Dear colleague,

A Josephson junction fed from a voltage source through a resistor at finite temperature carries a mean supercurrent that vanishes at zero bias, rises to a peak and falls again. Below I derive this curve, the Ivanchenko–Zilberman result, for any ratio of the Josephson energy to the thermal energy. I then reduce it to weak coupling, where the height of the peak gives you the critical current and its position gives you the resistance, and I evaluate it for a model of a Nb tip on NbSe₂ at 0.3 K.

1. Conventions and premises

I write e for the positive elementary charge, ħ for the reduced Planck constant, k for Boltzmann's constant and j for the imaginary unit. The gauge-invariant phase difference across the junction is φ, with its sign chosen so that a positive junction voltage makes it grow. Angular brackets denote the average over the noise. The plain letter I is the mean current and Ic is the critical current, while I_ν(z), with an index, is the modified Bessel function of the first kind of order ν.

The premises are these.

(a) The circuit is a single loop in which an ideal source of constant voltage VB, a resistor R and the junction are in series. The resistance is independent of frequency, and the loop has no inductance.

(b) The junction obeys the Josephson relations: its supercurrent is Ic sin φ and its voltage is (ħ/2e) dφ/dt. The critical current is a positive constant, independent of the bias. The corresponding coupling energy is −EJ cos φ, with EJ = ħIc/(2e).

(c) The junction has no capacitance and passes no quasiparticle current. The whole loop current is therefore supercurrent, and the motion of the phase is overdamped.

(d) The phase is a classical variable. The resistor is in equilibrium at a temperature T > 0 and is the one source of noise. Its noise voltage ξ(t) is Gaussian, has zero mean, and obeys Nyquist's theorem in the classical, white form

⟨ξ(t) ξ(t′)⟩ = 2RkT δ(t − t′).   (1)

(e) The current I and the junction voltage V that you record are means in the stationary state at fixed VB.

2. The equation of motion and its scales

By (a), (b) and (c), the current through the resistor is Ic sin φ. Kirchhoff's voltage law for the loop then reads

VB + ξ(t) = R Ic sin φ + (ħ/2e) dφ/dt.   (2)

Averaging (2) removes the noise term and relates the two measured quantities to the bias:

I = Ic ⟨sin φ⟩,   V = VB − RI.   (3)

The problem is thus to find ⟨sin φ⟩. To remove the dimensions, I define a voltage Vc and a rate D by

Vc = 2eRkT/ħ,   D = 2eVc/ħ = (2e/ħ)² RkT,   (4)

and introduce the reduced time τ = Dt together with

v = VB/Vc = ħVB/(2eRkT),   u = V/Vc,   z = EJ/(kT).   (5)

Now divide (2) by Vc. The bias becomes v. The coefficient of sin φ becomes R Ic/Vc = ħIc/(2ekT), which is z. The last term becomes (1/D) dφ/dt, which is dφ/dτ. The reduced noise η = ξ/Vc has the correlator (2RkT/Vc²) δ(t − t′). Since δ(t − t′) = D δ(τ − τ′), and since (4) gives RkT D = Vc², this correlator equals 2δ(τ − τ′). Hence

dφ/dτ = v − z sin φ + η(τ),   ⟨η(τ) η(τ′)⟩ = 2δ(τ − τ′).   (6)

The five quantities VB, R, Ic, T and t enter through the three combinations v, z and τ. The drift in (6) is −dU/dφ for the tilted potential U(φ) = −vφ − z cos φ, which is an energy in units of kT.

3. The equation for the probability density

Over a short interval dτ, equation (6) changes the phase by an amount whose mean is (v − z sin φ) dτ and whose mean square is 2 dτ, both to first order in dτ. The noise is Gaussian, so the higher moments of the change are of higher order in dτ. Its strength does not depend on φ, so the Itô and Stratonovich readings of (6) coincide. Take a smooth function F(φ) of period 2π, expand its change to second order in the change of phase, and average. With primes on functions denoting derivatives with respect to φ, the result is

d⟨F⟩/dτ = ⟨(v − z sin φ) F′ + F″⟩.   (7)

Let P(φ, τ) be the probability density of the phase taken modulo 2π. It is periodic and normalised to 1 over one period, and ⟨F⟩ = ∫ F P dφ. Here and below an integral without stated limits runs from 0 to 2π. Integrate the right side of (7) by parts; the boundary terms cancel by periodicity. Since F is arbitrary, P obeys the Fokker–Planck equation

∂P/∂τ = −J′,   J = (v − z sin φ) P − P′,   (8)

where J is the probability flux along the phase axis. The integral of P′ over a period vanishes, so ∫ J dφ = v − z⟨sin φ⟩. By (3) and (5), in the stationary state this is the reduced junction voltage u.

4. The stationary state

A stationary density has a flux that is independent of φ. To construct one, define

Q(φ, θ) = exp[U(φ + θ) − U(φ)] = exp[−vθ + z cos φ − z cos(φ + θ)],

and set

Ps(φ) = N ∫ Q(φ, θ) dθ,   (9)

with a normalising constant N. This function is positive, smooth and periodic in φ. Differentiation gives ∂Q/∂φ = [z sin(φ + θ) − z sin φ] Q, and therefore

(v − z sin φ) Q − ∂Q/∂φ = [v − z sin(φ + θ)] Q = −∂Q/∂θ.

Integrating this identity over θ yields the flux that belongs to Ps:

Js = N [Q(φ, 0) − Q(φ, 2π)] = N [1 − exp(−2πv)].   (10)

The flux is constant, so Ps is stationary. At v = 0 it vanishes, and (9) becomes proportional to exp(z cos φ), the Boltzmann distribution for the coupling energy. The factor 2 in (1) is thus the one that thermal equilibrium requires.

Premise (e) needs the stationary state to be unique and to be reached from any start. To prove both, write a normalised solution of (8) as P = w Ps and measure its distance from Ps by H = ∫ Ps (w − 1)² dφ. Inserting P = w Ps into (8) gives J = w Js − Ps w′. One integration by parts then gives

dH/dτ = −2 ∫ (w − 1) J′ dφ = 2Js ∫ w w′ dφ − 2 ∫ Ps (w′)² dφ.

The first integral on the right is zero, because w w′ is the derivative of the periodic function w²/2. For the second, let Pmin and Pmax be the least and greatest values of Ps. Since ∫ Ps w dφ = 1, the constant a that minimises ∫ Ps (w − a)² dφ is 1, so H does not exceed this integral with a set equal to the unweighted mean of w. Wirtinger's inequality for a smooth function of period 2π bounds ∫ (w − a)² dφ, for that choice of a, by ∫ (w′)² dφ. Together these give H ≤ (Pmax/Pmin) ∫ Ps (w′)² dφ, and so

dH/dτ ≤ −2 (Pmin/Pmax) H.

Thus H decays at least exponentially, and every smooth initial density relaxes to Ps.

It remains to fix N. Use the identity cos φ − cos(φ + θ) = 2 sin(θ/2) sin(φ + θ/2) and the integral representation ∫ exp(a sin φ) dφ = 2π I_0(a), which is unchanged by a shift of φ. Carrying out the integral over φ first, we find

1/N = 2π ∫ exp(−vθ) K(θ) dθ,   K(θ) = I_0(2z sin(θ/2)).   (11)

The reduced voltage is u = ∫ Js dφ = 2πJs. Equations (10), (11) and (3) therefore give

u = [1 − exp(−2πv)] / ∫ exp(−vθ) K(θ) dθ,   I = Ic (v − u)/z.   (12)

This determines the current through one real integral. The Fourier moments of the same density turn it into a closed form.

5. The closed form

Define the moments m_n = ⟨exp(jnφ)⟩ for integer n. Normalisation gives m_0 = 1, the modulus of each moment is at most 1, and by (3) the current is I = Ic Im m_1.

Put F = exp(jnφ) into (7). Then F′ = jnF and F″ = −n²F. Writing sin φ = [exp(jφ) − exp(−jφ)]/(2j) shows that the sine couples each moment to its two neighbours:

dm_n/dτ = −n(n − jv) m_n + (nz/2)(m_(n−1) − m_(n+1)).   (13)

In the stationary state the left side vanishes. For n ≥ 1 we may divide by nz/2, which leaves

m_(n−1) − m_(n+1) = [2(n − jv)/z] m_n.   (14)

Compare this with the Bessel function, which for z > 0 and complex order ν is defined by the series

I_ν(z) = Σ (z/2)^(ν+2l) / [l! Γ(ν + l + 1)],   l = 0, 1, 2, …,   (15)

where Γ is the gamma function. In the difference I_(ν−1)(z) − I_(ν+1)(z), the power (z/2)^(ν−1+2l) has the coefficient [(ν + l) − l]/[l! Γ(ν + l + 1)]. This is ν times the coefficient in (15), so

I_(ν−1)(z) − I_(ν+1)(z) = (2ν/z) I_ν(z).   (16)

The numbers b_n = I_(n−jv)(z) consequently satisfy the same recurrence (14) as the moments. A three-term recurrence has two independent solutions, so it has still to be shown that m_n and b_n are proportional.

For this I need the behaviour of b_n at large n. Take the first term out of (15), writing I_ν(z) = A_ν S_ν with

A_ν = (z/2)^ν / Γ(ν + 1),

S_ν = 1 + Σ (z²/4)^l / [l! (ν + 1)(ν + 2)…(ν + l)],   l = 1, 2, ….   (17)

For ν = n − jv with n ≥ 0, each factor ν + 1, …, ν + l has a modulus of at least |ν + 1|. Comparison with the exponential series gives

|S_ν − 1| ≤ exp[z²/(4|ν + 1|)] − 1.   (18)

Hence S_ν tends to 1 as n grows. The prefactor A_ν is nonzero, and the ratio A_(ν+1)/A_ν = z/[2(ν + 1)] tends to zero. It follows that b_n tends to zero, and that it is nonzero for all sufficiently large n.

Now form the combination W_n = m_n b_(n+1) − m_(n+1) b_n. For n ≥ 1, use the recurrence to express m_(n+1) and b_(n+1) through the two preceding members. The terms in m_n b_n cancel, and what remains is

W_n = m_n b_(n−1) − m_(n−1) b_n = −W_(n−1).

The modulus of W_n is therefore the same for all n ≥ 0. But the moments are bounded and b_n tends to zero, so W_n tends to zero. A constant modulus with limit zero is zero, and in particular W_0 = b_1 − m_1 b_0 = 0.

We may divide by b_0. If it were zero, this last relation would make b_1 zero too, and the recurrence would then make every b_n zero, contrary to what was just shown. Thus m_1 = b_1/b_0, and the mean supercurrent is

I = Ic Im[ I_(1−jv)(z) / I_(−jv)(z) ],   z = EJ/(kT),   v = ħVB/(2eRkT).   (19)

This is the Ivanchenko–Zilberman formula. Under premises (a) to (e) it holds for every real bias and every positive z. Together with V = VB − RI it gives the current against the junction voltage, with VB as the parameter. Equations (12) and (19) describe the same stationary state and are two forms of one function.

6. The shape of the curve at any coupling

Reversing the signs of φ, v and η leaves (6) and the statistics of the noise unchanged, while it reverses sin φ. The current is therefore odd in the bias, and it suffices to discuss v > 0.

Because I_0 is even, K(θ) has period 2π. Expanding 1/[1 − exp(−2πv)] in (12) as a geometric series then joins the successive periods into a single integral:

1/u = ∫ exp(−vθ) K(θ) dθ,   with θ from 0 to ∞.   (20)

Two consequences follow. First, K is positive, so the integral decreases as v grows. The junction voltage thus rises monotonically with the bias, and the current is a single-valued function of V as well as of VB. Second, K exceeds 1 except at multiples of 2π, so 1/u > 1/v. Hence 0 < V < VB, and by (3) the current is positive at positive bias.

Near zero bias, (10) gives Js = 2πvN to first order in v, where N may be taken at v = 0. There the integral over θ in (9) runs over a full period of exp[−z cos(φ + θ)] and equals 2π I_0(z). The normalising integral over φ supplies the same factor again, so 1/N = [2π I_0(z)]². It follows that u = v/I_0(z)² to first order in v, and with (3), in the limit of zero bias,

dI/dVB = [1 − 1/I_0(z)²]/R,   V/I = R/[I_0(z)² − 1].   (21)

At any positive temperature the junction of this model therefore has a nonzero resistance at zero bias, although all of its current is supercurrent.

For large bias, write the ratio in (19) with the help of (17) as

m_1 = z/[2(1 − jv)] × S_(1−jv)/S_(−jv).   (22)

By (18), both S factors tend to 1 as v grows at fixed z. Then m_1 approaches jz/(2v), and the current falls off as Ic z/(2v) = Ic²R/(2VB).

The current is thus continuous, zero at zero bias, positive at positive bias, and tends to zero at large bias. It must attain a maximum, which I call Imax, at some reduced bias vp. According to (19), I/Ic is a function of v and z, and z does not contain R. Changing R at fixed Ic and T therefore stretches the voltage axis in proportion to R and leaves the current axis alone. The peak height is independent of R at every coupling strength, and the peak bias vp Vc is proportional to R.

7. Weak coupling

Now add the premise EJ ≪ kT, that is, z ≪ 1. Since |ν + 1| ≥ 1 for the orders in (22), the bound (18) shows that both S factors are 1 + O(z²), uniformly in v. Therefore, to leading order,

m_1 = z/[2(1 − jv)] = z(1 + jv)/[2(1 + v²)].

Its imaginary part gives I = Ic z v/[2(1 + v²)]. Substituting z = R Ic/Vc and v = VB/Vc, we obtain

I = (Ic²R/2) VB/(VB² + Vc²),   Vc = 2eRkT/ħ.   (23)

By (3), the junction voltage in this limit is V = VB {1 − z²/[2(1 + v²)]}. Replacing VB by V in (23) thus changes the current by a relative amount of order z², and to leading order you may use either voltage in it.

Differentiating (23) gives the conductance

dI/dVB = (Ic²R/2) (Vc² − VB²)/(Vc² + VB²)².   (24)

At zero bias this is z²/(2R), which is also the limit of (21), because I_0(z)² = 1 + z²/2 + O(z⁴). The conductance changes sign at VB = ±Vc. Its own derivative vanishes at VB = ±√3 Vc, where it has minima equal to −1/8 of the zero-bias value. The change of sign at VB = Vc marks the current peak, whose height is

Imax = Ic²R/(4Vc) = Ic EJ/(4kT) = ħIc²/(8ekT).   (25)

The resistance has cancelled. The peak is quadratic in the critical current, inversely proportional to the temperature, and smaller than Ic by the factor z/4.

Equation (13) shows what sets the position of the peak. At z = 0 its member with n = 1 has the solution m_1 ∝ exp[−(1 − jv)τ]. In ordinary time, the mean of exp(jφ) rotates at the Josephson angular frequency 2eVB/ħ and decays at the rate D, which is therefore the dephasing rate. To first order in z the coupling adds the constant source z/2 to this equation, since m_0 = 1 and the stationary m_2 vanishes at z = 0. Summing the response to the source over all earlier times gives

I = (Ic z/2) ∫ exp(−τ) sin(vτ) dτ,   with τ from 0 to ∞.

The integral equals v/(1 + v²), which reproduces (23). The peak at v = 1 lies where the Josephson angular frequency equals the dephasing rate. The source term, zD/2 in ordinary time, and the rate D are both proportional to R, and the height of the peak depends on their ratio. This is why R drops out of (25).

8. The first correction

The next order tells you how far (23) and (25) are from the full formula. From (17),

S_(−jv) = 1 + z²/[4(1 − jv)] + O(z⁴),

S_(1−jv) = 1 + z²/[4(2 − jv)] + O(z⁴).

The comparison that gave (18) bounds both remainders independently of v. Since 1/(2 − jv) − 1/(1 − jv) = −1/[(1 − jv)(2 − jv)], equation (22) becomes

m_1 = z/[2(1 − jv)] − z³/[8(1 − jv)²(2 − jv)] + O(z⁵).

To take the imaginary part of the second term, multiply its numerator and denominator by (1 + jv)²(2 + jv). The imaginary part of this product is v(1 − v²) + 4v = v(5 − v²). Hence

I/Ic = z f(v) + z³ g(v) + O(z⁵),

f(v) = v/[2(1 + v²)],

g(v) = −v(5 − v²)/[8(1 + v²)²(4 + v²)].   (26)

The correction lowers the current for 0 < v < √5 and raises it for v > √5.

For small z the maximum lies near v = 1, the maximum of f, and obeys f′(v) + z² g′(v) = 0 up to terms of order z⁴; the primes now denote derivatives with respect to v. At v = 1 we have f = 1/4, f′ = 0, f″ = −1/4 and g = −1/40. The logarithmic derivative of g there is the sum of the contributions of its four factors that depend on v, namely 1 − 1/2 − 2 − 2/5 = −19/10, so that g′ = 19/400. Linearising the condition about v = 1 gives −(vp − 1)/4 + 19z²/400 = 0, or

vp = 1 + 19z²/100 + O(z⁴).   (27)

Because f′ vanishes at v = 1, this shift affects the height first at order z⁵. The height through order z³ is then (26) evaluated at v = 1:

Imax = (Ic z/4) [1 − z²/10 + O(z⁴)].   (28)

The reduced junction voltage at the peak is vp − z Imax/Ic = 1 − 3z²/50 + O(z⁴). As the coupling grows from zero, the peak therefore moves above Vc when you plot the current against the source voltage, and below Vc when you plot it against the junction voltage.

Suppose that you know T and read off the peak height Imax and the source voltage Vp = vp Vc at which it occurs. Inverting the leading-order relations (25) and Vp = Vc gives the estimates

Ic(est) = √(8ekT Imax/ħ),   R(est) = ħVp/(2ekT).   (29)

The first needs no knowledge of R, and the second no knowledge of Ic. By (28) and (27), their errors are given through order z² by

Ic(est)/Ic = 1 − z²/20,   R(est)/R = 1 + 19z²/100.   (30)

9. A model of a Nb tip on NbSe₂

Represent the contact between the tip and the sample by the junction of premises (a) to (e), with the resistor at T = 0.3 K. I assume a critical current Ic = 5 nA and a series resistance R = 100 Ω. Both are assumed parameters, so the numbers below belong to this model and are not measured properties of Nb or NbSe₂.

The Josephson energy is EJ = 10.3 μeV and the thermal energy is kT = 25.9 μeV, so that z = 0.397. Equation (4) gives Vc = 1.259 μV and a dephasing rate D = 3.82 × 10⁹ s⁻¹. The table lists the source voltage, the current from the full formula (19), the current from the weak-coupling form (23), and the junction voltage from (3) and (19).

v      VB (μV)    I from (19) (pA)    I from (23) (pA)    V (μV)
1/4    0.315      223.51              233.70              0.292
1/2    0.629      383.61              397.28              0.591
1      1.259      488.77              496.61              1.210
2      2.517      396.87              397.28              2.477
4      5.034      233.99              233.70              5.011
8      10.068     122.31              122.24              10.056

The weak-coupling current is the larger one in the first four rows and the smaller one in the last two, in agreement with the change of sign of g at v = √5. At zero bias, (21) gives a slope dI/dVB of 752 pA/μV, against 789 pA/μV from (24), and a junction resistance V/I of 1230 Ω.

The leading-order result (25) puts a peak of 496.6 pA at the source voltage Vc. With the corrections (27) and (28), the peak is 488.8 pA at 1.296 μV. Maximising the full formula (19) numerically gives Imax = 489.0 pA at Vp = 1.296 μV, where the junction voltage is 1.247 μV. The real integral (12) at the same bias gives 489.0 pA. The peak is thus 9.78 percent of the critical current.

If you applied the estimates (29) to this peak, you would find a critical current of 4.96 nA and a resistance of 103.0 Ω. The first is low by 0.77 percent and the second is high by 3.0 percent, to be compared with 0.79 and 3.0 percent from (30). Doubling the assumed resistance at the same Ic and T moves the peak to a source voltage of 2.592 μV and leaves its height at 489.0 pA.

The plot below shows the mean current against the source voltage at T = 0.3 K and Ic = 5 nA, from (19) and (23) for R = 100 Ω and from (19) for twice that resistance. The weak-coupling form lies slightly above the full curve on the rise and at the peak near Vc, and the two almost coincide in the tail. Doubling the resistance stretches the curve along the voltage axis by a factor of 2, while the peak stays at the same height Imax.

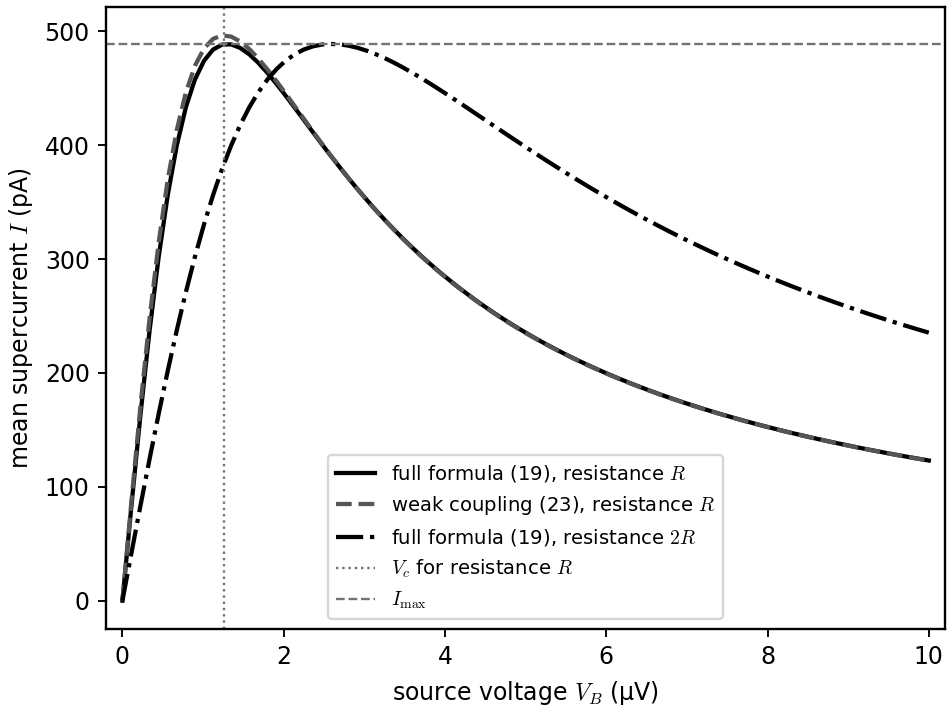

